\section*{Harris--Foulkes error of a metallic slab: what changes its sign and size?}

\textbf{Question.} A slab calculation starts from an input density with a long-wavelength error $d_{\rm in}=a\cos Gz$, $G=m\pi/L$, $m=1$. How does the energy error respond if, one at a time, (a) the thickness $L$ is doubled, (b) $m$ is raised to 40, or (c) the total-energy functional is evaluated at the output density instead?

\textbf{Model.} Electrons fill $0\le z\le L$ over a uniform neutralising background, with no applied field. The kinetic energy $T$ is of Thomas--Fermi form and exchange is local; correlation is omitted. We take $L=$ 2 nm, an assumed $k_F=$ 18 nm$^{-1}$, and $a/n_0=$ 10 parts per million, where $n_0=k_F^3/3\pi^2$. Changes (a)--(c) keep $k_F$ and $a$ fixed.

\subsection*{The two errors}

Let $W[n]$ be the Hartree plus exchange energy, $w=\delta W/\delta n$, and $K=\delta w/\delta n$ at $n_0$. The Harris--Foulkes energy is
\begin{equation}
E_{\rm HF}[n_{\rm in}]=\min_n\Big\{T[n]+\int (v_{\rm ext}+w[n_{\rm in}])\,n\Big\}+W[n_{\rm in}]-\int w[n_{\rm in}]\,n_{\rm in}.
\end{equation}
The minimising density, at fixed electron number, is $n_{\rm out}$. To first order $d_{\rm out}=\chi_0Kd_{\rm in}$, with $\chi_0^{-1}=-\delta^2T/\delta n^2$. To second order, the minimum contributes $\frac12\langle d_{\rm in}|K\chi_0K|d_{\rm in}\rangle$ and the remaining terms contribute $-\frac12\langle d_{\rm in}|K|d_{\rm in}\rangle$; the first-order terms cancel:
\begin{equation}
E_{\rm HF}-E_0=\tfrac12\langle d_{\rm in}|K\chi_0K-K|d_{\rm in}\rangle .
\end{equation}
Expanding $E=T+\int v_{\rm ext}n+W$ about its stationary point $n_0$ gives
\begin{equation}
E[n_{\rm out}]-E_0=\tfrac12\langle d_{\rm out}|K-\chi_0^{-1}|d_{\rm out}\rangle .
\end{equation}

In the slab, the cosine modes diagonalise both operators:
\begin{equation}
\chi_0=-D,\quad D=\frac{m_ek_F}{\pi^2\hbar^2},\qquad K=\frac{e^2}{\varepsilon_0}\left(\frac1{G^2}-\frac1{4k_F^2}\right).
\end{equation}
Since $\int_0^L\cos^2Gz\,dz=L/2$, the errors per area are
\begin{equation}
\Delta_{\rm HF}=-\frac{La^2}{4}K(1+DK),\qquad \Delta_{\rm out}=\frac{La^2}{4}DK^2(1+DK).
\end{equation}

\subsection*{Prediction by reasoning}

Here $De^2/(4\varepsilon_0k_F^2)=$ 0.334 $<1$, so $1+DK>0$ for every $G$. Thus $\Delta_{\rm HF}$ has the sign opposite to $K$, while $\Delta_{\rm out}$ cannot be negative.

\begin{itemize}
\item[(a)] The error stays negative. At long wavelength $K\propto L^2$ and $DK\gg1$, so $\Delta_{\rm HF}\propto L^5$: doubling $L$ multiplies it by nearly 32.
\item[(b)] Now $G>2k_F$, exchange outweighs the Coulomb term, and $K<0$. The error turns positive. Because $-1<DK<0$, it is at most $La^2/(16D)$.
\item[(c)] The error turns positive and grows in magnitude by the factor $DK=$ 175.
\end{itemize}

\subsection*{Calculation}

\begin{center}
\begin{tabular}{ll}
Case & Error per area \\
\hline
Starting slab & −2.50 meV\,nm$^{-2}$ \\
(a) thickness $2L$ & −79.9 meV\,nm$^{-2}$ \\
(b) $m=$ 40 & 14.1 neV\,nm$^{-2}$ \\
(c) $E[n_{\rm out}]$ & 438 meV\,nm$^{-2}$
\end{tabular}
\end{center}

The ratio in (a) is 32.0, and the bound in (b) is 20.3 neV\,nm$^{-2}$. The largest output amplitude, in (a), is 0.702 percent of $n_0$.

The starting slab and case (b) give $E_{\rm HF}$ errors of opposite sign around the same $n_0$. The Harris--Foulkes functional is therefore stationary there but has a saddle point: its value bounds $E_0$ neither from above nor from below, and a lower $E_{\rm HF}$ does not identify a better input density.

The energy error per area, evaluated at the input density ($\Delta_{\rm HF}$) and at the output density ($\Delta_{\rm out}$), is plotted against the mode number $m$, drawn as continuous, for fixed $L=$ 2 nm, $k_F=$ 18 nm$^{-1}$ and $a/n_0=$ 10 parts per million. At $G=2k_F$, which falls at $m=$ 22.9, $\Delta_{\rm HF}$ crosses from negative to positive, whereas $\Delta_{\rm out}$ only touches zero and is positive on both sides.

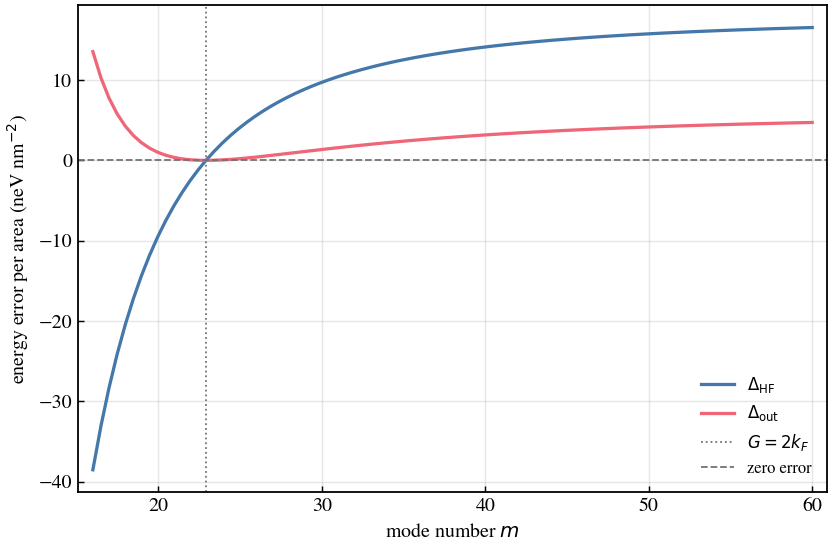

